# Which side of the laminate faces the gas?

A laminate of 12 µm PET and 50 µm LDPE is sealed in a permeation cell, and nobody recorded which layer faces upstream. It starts empty. At time zero the upstream oxygen pressure rises to 1 atm, while the downstream side stays at zero pressure.

The figure shows calculated fluxes entering and leaving the film for both mountings, assuming linear sorption and rough typical material values. Where two of these four cases coincide, one curve is drawn.

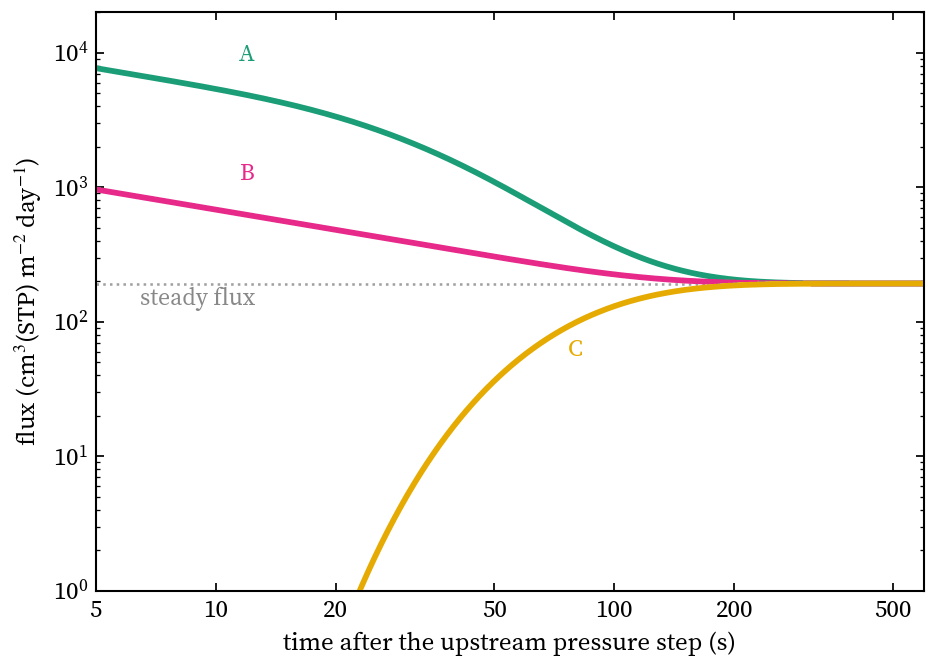

| | $D$ (cm²/s) | $S$ (cm³(STP)/(cm³ atm)) |
|---|---|---|
| PET | $4.0\times10^{-9}$ | 0.070 |
| LDPE | $5.0\times10^{-7}$ | 0.050 |

Your only flow meter has an unknown but constant gain and gives no valid reading before 20 s.

**Exercise.** Plan two readings that identify the mounting. Say where to put the meter, when to read it, and which result means which mounting. How late may the first reading be if the two predictions must differ by at least a factor of 2?

## Solution

**Place.** An empty film takes up gas fastest at the start and releases none downstream until gas has crossed it. A and B are therefore inlet fluxes, and C is the outlet flux for both mountings. The meter belongs upstream.

**Assignment.** At first the gas meets only the front layer, whose uptake is proportional to $S\sqrt D$. The LDPE/PET ratio is

$$\frac{0.050\sqrt{5.0\times10^{-7}}}{0.070\sqrt{4.0\times10^{-9}}}\approx 8.0,$$

which matches the spacing of A and B at the left edge. A means LDPE upstream.

**Times.** Read at 20 s and again at 400 s, where the curves have merged. Dividing the readings cancels the gain:

- LDPE upstream: $3400/190\approx18$
- PET upstream: $480/190\approx2.5$

A ratio above about 7, the geometric midpoint, indicates LDPE upstream; a lower one indicates PET.

**Deadline.** The late reading is common to both mountings, so the predictions differ by the factor A/B. On the logarithmic axis, a factor of 2 is 0.3 decade. The gap shrinks to this height near 80 s, so the first reading must fall between 20 s and about 80 s.